On log–log axes, read slopes first, then vertical gaps, then bends. The example is a two-band tight-binding chain with chosen parameters, not a material. Orbital A (energy $+m$) sits at $0$ and B ($-m$) at $\tau$, with cell length $a=6$ bohr. Hopping $t_1$ spans the bond of length $\tau$, and $t_2$ the bond of length $a-\tau$. The integrand $I$ is the squared interband dipole times the electron's displacement on excitation, positive to the right.

At resonance, $\cos ka$ is linear in $\omega^2$, which gives

$$\omega^3 I=C_0+C_1\omega^2,\qquad C_1\propto\tau(\tau-a)(2\tau-a).$$

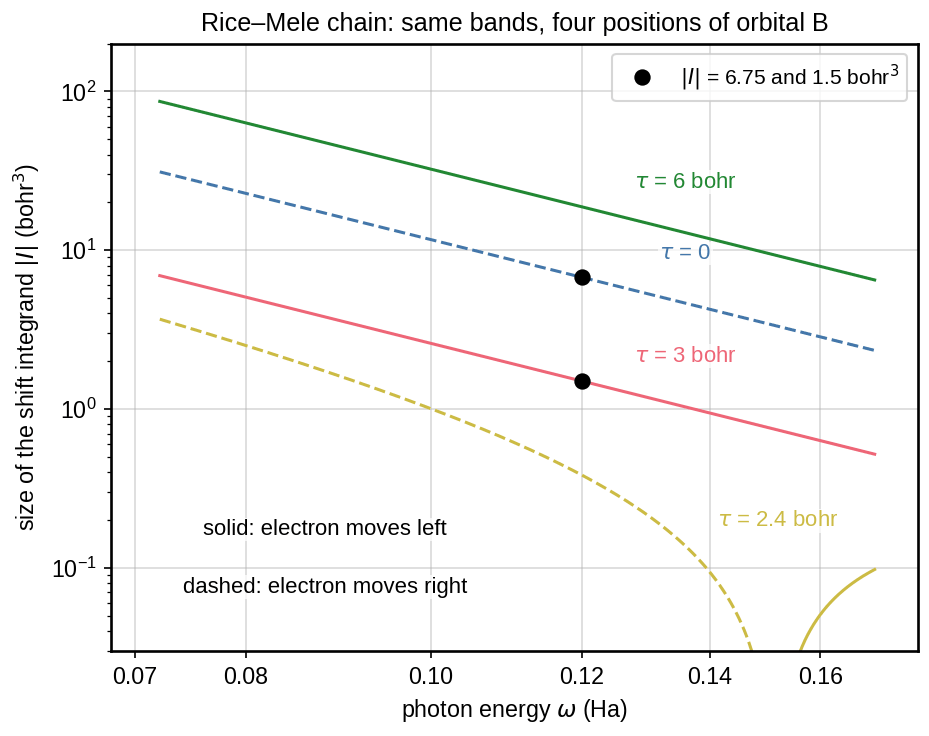

**Slope.** Follow blue from 0.08 to 0.16 Ha: it falls eightfold. Green and salmon run parallel to it. These are the three positions where $C_1=0$, leaving pure $\omega^{-3}$.

**Gap.** At $\tau=0$ only the $t_2$ bond has a length, and at $\tau=a$ only the $t_1$ bond. Each then gives $|I|=2mt^2a^3/\omega^3$ with its own $t$. Read green directly above the upper black dot, divide by 6.75 and take the square root: that is $t_1/t_2$, obtained without knowing $m$.

**Bend.** Yellow has $C_1\neq0$, so two readings fix the whole curve. At 0.10 Ha, $|I|\approx1.0$ bohr³ gives $\omega^3I\approx1.0\times10^{-3}$. At 0.14 Ha, $|I|\approx0.095$ bohr³ gives $2.6\times10^{-4}$. The straight line in $\omega^2$ through these points reaches zero at $\omega^2\approx0.023$, or $\omega\approx0.15$ Ha. Check this against the break between the yellow branches, where dashed turns to solid and the electron reverses direction.

**A new case.** Another chain of this type has its $\tau=a$ line four times above its $\tau=0$ line. Where is its $\tau=a/2$ line? Halving both bond lengths divides each contribution by $2^3$, and the two have opposite signs:

$$I(a/2)=\frac{I(0)+I(a)}{8}=\frac{1-4}{8}\,I(0)=-\frac38\,I(0).$$

Draw it solid, parallel to the others, at three eighths of the $\tau=0$ height. The same rule, applied to blue and green here, lands on the lower black dot.